Dear Helena,

In the model below, the silica and tungsten oxide powder that leaves the precipitator is richer in slowly migrating particles than the powder that enters, and the mean migration velocity alone does not fix the slip. If the migration velocity $v$ of the incoming powder, weighted by mass, follows a gamma distribution of mean $w$ and shape $m$, the penetration is
\begin{equation}
P=\left(1+\frac{wA}{mQ}\right)^{-m}. \label{result}
\end{equation}
Here $P$ is the outlet mass flow of powder divided by the inlet mass flow, $A$ is the total collecting area and $Q$ is the volumetric gas flow. I derive this twice, first by following single particles and then by following the spectrum of the survivors.

\section*{Conventions and common premises}

The migration velocity $v>0$ is the speed at which a charged particle drifts towards the collecting surface. The inlet mass fraction carried by particles with velocities between $v$ and $v+dv$ is $g(v)\,dv$, with
\begin{equation}
g(v)=\frac{1}{\Gamma(m)}\left(\frac{m}{w}\right)^{m}v^{m-1}e^{-mv/w},\qquad m>0. \label{gamma}
\end{equation}
Its mean is $w$ and its variance is $w^2/m$, so a large $m$ means a narrow distribution.

Both derivations use the following premises.
\begin{itemize}
\item The operation is steady, and $Q$ is the same at every cross-section.
\item Particles of each velocity are mixed uniformly over each cross-section. There is no mixing along the duct, and the powder moves along it at the mean gas speed.
\item Each particle keeps its mass and its $v$ from inlet to outlet. Coagulation, growth and recharging are thereby excluded.
\item A particle that reaches the collecting surface stays there.
\end{itemize}
``Well mixed'' therefore refers to the directions across the duct, not to the whole chamber as one stirred volume.

\section*{First derivation: one particle at a time}

Take a duct of constant cross-section with smooth collecting surfaces. Cut it into $N$ equal slices, each with gas volume $\Delta V$ and collecting area $\Delta A=A/N$. The gas spends a time $\Delta t=\Delta V/Q$ in a slice.

Let a particle enter a slice at a position that is uniformly distributed over the cross-section. During $\Delta t$ it drifts a distance $v\,\Delta t$ towards the collecting surface. It is caught if it started within that distance of the surface. To leading order in $1/N$, the layer from which particles are caught has volume $v\,\Delta t\,\Delta A$. The probability of capture is the ratio of this volume to the slice volume:
\begin{equation}
\frac{v\,\Delta t\,\Delta A}{\Delta V}=\frac{v\,\Delta A}{Q}=\frac{vA}{NQ}. \label{capture}
\end{equation}
The slice volume has cancelled, which is why the duct width does not appear in the result.

Before the next slice, mixing makes the position of a surviving particle uniform again, independently of its past. The survival probabilities of successive slices therefore multiply. Corrections of order $N^{-2}$ in each of the $N$ factors vanish from the product as $N\to\infty$, and
\begin{equation}
p(v)=\lim_{N\to\infty}\left(1-\frac{vA}{NQ}\right)^{N}=e^{-vA/Q}. \label{deutsch}
\end{equation}
This is the Deutsch law for particles of a single migration velocity.

A mass fraction $g(v)\,dv$ enters with velocity near $v$, and a fraction $p(v)$ of it leaves. Since no particle changes its mass or velocity, the outlet mass is the sum of these contributions:
\begin{equation}
P=\int_0^\infty g(v)\,e^{-vA/Q}\,dv
=\frac{(m/w)^m}{\Gamma(m)}\int_0^\infty v^{m-1}e^{-bv}\,dv,
\qquad b=\frac{m}{w}+\frac{A}{Q}. \label{average}
\end{equation}
Substitute $t=bv$. The remaining integral becomes
\begin{equation}
\int_0^\infty v^{m-1}e^{-bv}\,dv=b^{-m}\int_0^\infty t^{m-1}e^{-t}\,dt=\frac{\Gamma(m)}{b^m}.
\end{equation}
The gamma functions cancel, and
\begin{equation}
P=\left(\frac{m/w}{m/w+A/Q}\right)^m=\left(1+\frac{wA}{mQ}\right)^{-m}.
\end{equation}
This is equation (\ref{result}).

\section*{Second derivation: the spectrum of the survivors}

This derivation uses neither the single-particle survival law nor an average over it. It starts from a mass balance and asks how the velocity spectrum changes along the duct.

Let $a$ be the collecting area already passed, running from $0$ at the inlet to $A$ at the outlet. Let $J(v,a)\,dv$ be the mass flow, at position $a$, of particles with velocities between $v$ and $v+dv$. Their mass concentration is $J\,dv/Q$, uniform over the cross-section. They deposit on the surface at a rate $vJ\,dv/Q$ per unit area. The mass balance over an area $da$ is therefore
\begin{equation}
\frac{\partial J}{\partial a}=-\frac{v}{Q}\,J. \label{balance}
\end{equation}

Instead of solving this for each $v$, consider the logarithmic slope of the spectrum,
\begin{equation}
\ell(v,a)=\frac{\partial \ln J}{\partial v}.
\end{equation}
Divide equation (\ref{balance}) by $J$ and differentiate with respect to $v$. This gives
\begin{equation}
\frac{\partial \ell}{\partial a}=-\frac{1}{Q}. \label{slope}
\end{equation}
The slope falls at the same rate for all velocities. At the inlet, equation (\ref{gamma}) gives $\ell(v,0)=(m-1)/v-m/w$. Hence
\begin{equation}
\ell(v,a)=\frac{m-1}{v}-\beta(a),\qquad \beta(a)=\frac{m}{w}+\frac{a}{Q}. \label{beta}
\end{equation}
The survivors thus keep a gamma spectrum of the same shape $m$, and the collector changes its rate parameter $\beta$.

The mean velocity of the survivors follows without evaluating a gamma integral. By the definition of $\ell$,
\begin{equation}
\frac{\partial (vJ)}{\partial v}=J+vJ\ell=mJ-\beta vJ. \label{parts}
\end{equation}
Integrate over $v$ from $0$ to $\infty$. Equation (\ref{beta}) makes $vJ$ proportional to $v^m e^{-\beta v}$ at fixed $a$, so it vanishes at both ends because $m>0$. The left side integrates to zero. With the total mass flow $M(a)=\int_0^\infty J\,dv$, the mean velocity of the survivors is
\begin{equation}
\bar v(a)=\frac{1}{M}\int_0^\infty vJ\,dv=\frac{m}{\beta(a)}=\frac{w}{1+wa/(mQ)}. \label{mean}
\end{equation}

Now integrate the balance (\ref{balance}) over $v$:
\begin{equation}
\frac{dM}{da}=-\frac{\bar v}{Q}\,M=-\frac{m}{\beta Q}\,M. \label{total}
\end{equation}
Since $d\beta/da=1/Q$, this is the same as
\begin{equation}
\frac{d\ln M}{da}=-m\,\frac{d\ln\beta}{da},
\end{equation}
so the product $M\beta^m$ is constant along the duct. Comparing outlet and inlet gives
\begin{equation}
P=\frac{M(A)}{M(0)}=\left(\frac{\beta(0)}{\beta(A)}\right)^m=\left(1+\frac{wA}{mQ}\right)^{-m},
\end{equation}
which is equation (\ref{result}) again. Equation (\ref{mean}) adds the physical reason for its form: faster particles are removed from the gas at a higher relative rate, so each further piece of collecting area meets a slower powder.

\section*{What each route assumes}

The first route treats capture as a chance event for a single particle. Its own premise is that mixing renews the position across the duct between slices, independently of the earlier positions. The outlet mass it gives is an expected value. The gamma form enters at the last step, in equation (\ref{average}). For another inlet distribution, the same route holds up to that integral, with the new $g$ in place of the old one.

The second route treats the powder as a continuum with a mass flow density $J$. It needs no statement about the history of a particle. It does need a spectrum that is positive and differentiable in $v$, and it uses the gamma form early, in the inlet value of $\ell$. The closed relation between $\bar v$ and $\beta$ rests on that form and on the vanishing of $vJ$ at both ends.

Neither route assumes that $m$ is an integer. Neither uses the chemical identity of the powder: silica and tungsten oxide enter through their migration velocities. The weighting must match the quantity that is measured. If $g$ is the number-weighted distribution instead, the same steps give the penetration by number.

A field that varies along the duct can be included if it multiplies all velocities by a common continuous factor $f(a)\ge 0$. In the first route, the product of survival factors then tends to $\exp(-v\int_0^A f\,da/Q)$. In the second, the added term in $\beta$ becomes $\int_0^a f\,da'/Q$. Both routes return equation (\ref{result}) with $A$ replaced by $\int_0^A f\,da$.

\section*{Comparison with the Deutsch law}

Write $x=wA/Q$. If all particles had the mean velocity $w$, the penetration would be $P_{\mathrm D}=e^{-x}$. For $y>0$,
\begin{equation}
\ln(1+y)=\int_0^y\frac{dt}{1+t}<y.
\end{equation}
Set $y=x/m$ and multiply by $-m$. The result is $\ln P>-x$, so
\begin{equation}
P>P_{\mathrm D}\qquad\text{for }A>0\text{ and finite }m.
\end{equation}
At $A=0$ both penetrations equal 1. A spread of velocities therefore costs collection at a given mean.

The cost shrinks steadily as the distribution narrows. At fixed $x$,
\begin{equation}
\frac{\partial}{\partial m}\left(-\ln P\right)=\ln(1+y)-\frac{y}{1+y},\qquad y=\frac{x}{m}.
\end{equation}
The right side is zero at $y=0$ and has the positive derivative $y/(1+y)^2$ with respect to $y$. It is thus positive for $y>0$, and $P$ falls as $m$ grows. Since $m\ln(1+x/m)\to x$ as $m\to\infty$, the limit is $P_{\mathrm D}$.

A short expansion tests the result against the inlet moments. For small $x$,
\begin{equation}
P=1-x+\frac{1}{2}\left(1+\frac{1}{m}\right)x^2+\dots
\end{equation}
The average of $e^{-vA/Q}$ has the second-order term $\frac12\langle v^2\rangle(A/Q)^2$. The mean and variance of the gamma distribution give $\langle v^2\rangle=w^2(1+1/m)$, so the two terms agree.

\section*{Numbers for a model exhaust}

Take a gas flow of 0.05 m$^3$\,s$^{-1}$ and a collecting area of 2 m$^2$. For the combined oxide powder I assume a mean migration velocity of 10 cm\,s$^{-1}$ and a shape $m=$ 2. These two are parameters of a model, so the results below belong to the model and not to your powder.

The dimensionless area is $x=$ 4. Equation (\ref{result}) gives a penetration of 0.111, while the Deutsch law at the same mean gives 0.0183. The ratio of the two is 6.07. By equation (\ref{mean}), the powder at the outlet has a mean migration velocity of 3.33 cm\,s$^{-1}$.

The area needed for a chosen penetration follows by solving equation (\ref{result}) for $A$:
\begin{equation}
A=\frac{mQ}{w}\left(P^{-1/m}-1\right). \label{area}
\end{equation}
The Deutsch law gives $A=(Q/w)\ln(1/P)$ instead. The table keeps $Q$ and $w$ fixed and varies the shape. Its second column is the penetration at the area above, and its third is the area needed for a penetration of 0.01.

\begin{center}
\begin{tabular}{ccc}
\hline
$m$ & $P$ & area needed (m$^2$)\\
\hline
1 & 0.200 & 49.5\\
2 & 0.111 & 9\\
4 & 0.0625 & 4.32\\
8 & 0.0390 & 3.11\\
$\infty$ & 0.0183 & 2.30\\
\hline
\end{tabular}
\end{center}

The same effect enters when you extrapolate from one measurement. Suppose you convert a measured $P$ into an effective velocity by the Deutsch law. Equation (\ref{result}) then gives
\begin{equation}
w_{\mathrm{eff}}=-\frac{Q}{A}\ln P=\frac{mQ}{A}\ln\left(1+\frac{wA}{mQ}\right).
\end{equation}
In the model this is 5.49 cm\,s$^{-1}$, below the true mean $w$. It also depends on the area at which it was determined. If you keep it fixed and double the area, you predict a penetration $P^2$, here 0.0123. Equation (\ref{result}) gives 0.0400 for the doubled area. The prediction is too low for every finite $m$, because $(1+y)^2>1+2y$ for $y>0$.

The penetration $P$ is plotted on a logarithmic scale against the collecting area $A$, with the gas flow fixed at 0.05 m$^3$\,s$^{-1}$ and the mean inlet velocity at 10 cm\,s$^{-1}$. The Deutsch law is a straight line, while the curves for finite $m$ flatten as the area grows, most strongly for small $m$. Within the plotted range, the curves for $m=1$ and $m=2$ do not come down to the marked penetration of 0.01.

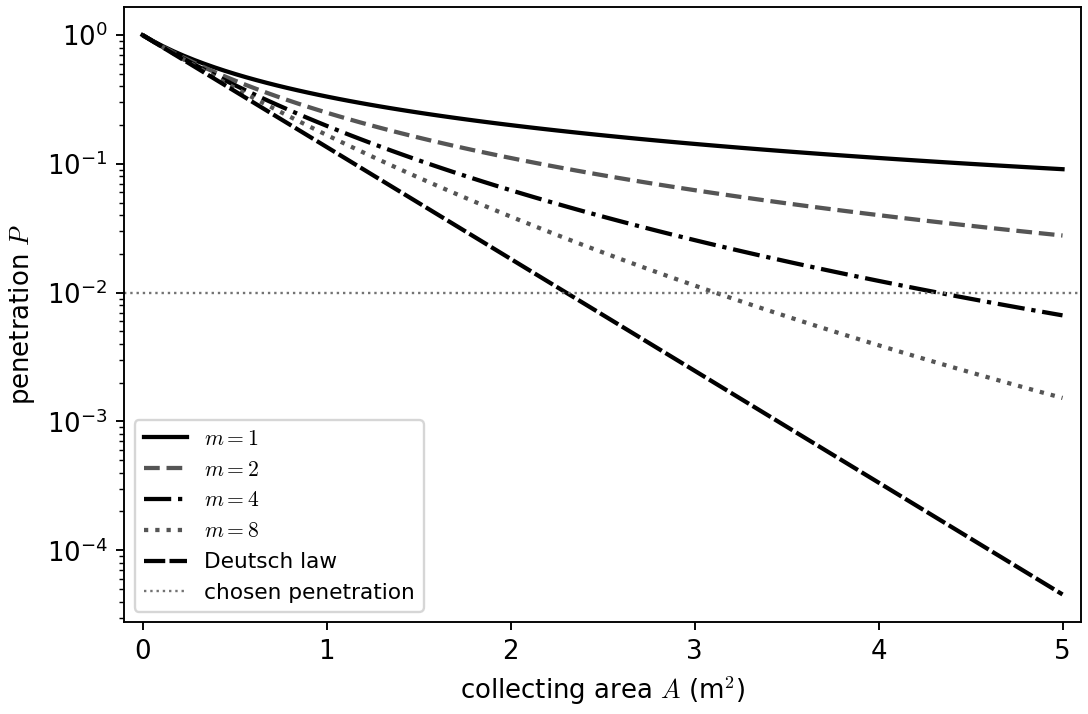

\section*{When the two oxides differ}

Equation (\ref{result}) applies to the combined powder if the combined velocity distribution is a gamma distribution. This holds, for instance, when silica and tungsten oxide have the same gamma distribution, and the outlet composition then equals the inlet composition.

If each oxide has its own gamma distribution, and the particles contain one oxide or the other, apply the result to each and add. With an inlet silica mass fraction $\phi$ and a common shape $m$,
\begin{equation}
P_{\mathrm{mix}}=\phi\left(1+\frac{w_{\mathrm S}A}{mQ}\right)^{-m}+(1-\phi)\left(1+\frac{w_{\mathrm T}A}{mQ}\right)^{-m}. \label{mix}
\end{equation}
The subscripts S and T denote silica and tungsten oxide. The second derivative of equation (\ref{result}) with respect to $w$ is
\begin{equation}
\frac{\partial^2P}{\partial w^2}=\left(\frac{A}{Q}\right)^2\left(1+\frac1m\right)\left(1+\frac{wA}{mQ}\right)^{-m-2}>0.
\end{equation}
The penetration is therefore convex in $w$. By Jensen's inequality, $P_{\mathrm{mix}}$ is at least the penetration of a single gamma distribution with the same $m$ and the mean $\phi w_{\mathrm S}+(1-\phi)w_{\mathrm T}$. A difference between the oxides acts as a further spread of velocities.

For a second model I assume $\phi=$ 0.6, $w_{\mathrm S}=$ 8 cm\,s$^{-1}$ and $w_{\mathrm T}=$ 13 cm\,s$^{-1}$, and keep the flow, the area and the shape. The mean velocity of the mixture is again 10 cm\,s$^{-1}$. The penetrations are 0.148 for silica and 0.0772 for tungsten oxide, and equation (\ref{mix}) gives 0.120 for the mixture. This exceeds the 0.111 of the single distribution.

The silica mass fraction at the outlet is $\phi P_{\mathrm S}/P_{\mathrm{mix}}$, where $P_{\mathrm S}$ is the silica penetration. In this model it is 0.742, above the inlet value, because silica was assigned the lower mean velocity. Weighing the outlet powder and analysing its composition therefore gives you $P_{\mathrm S}$ and $P_{\mathrm T}$ separately, once the inlet mass flow and composition are known.

Yours,

Tomas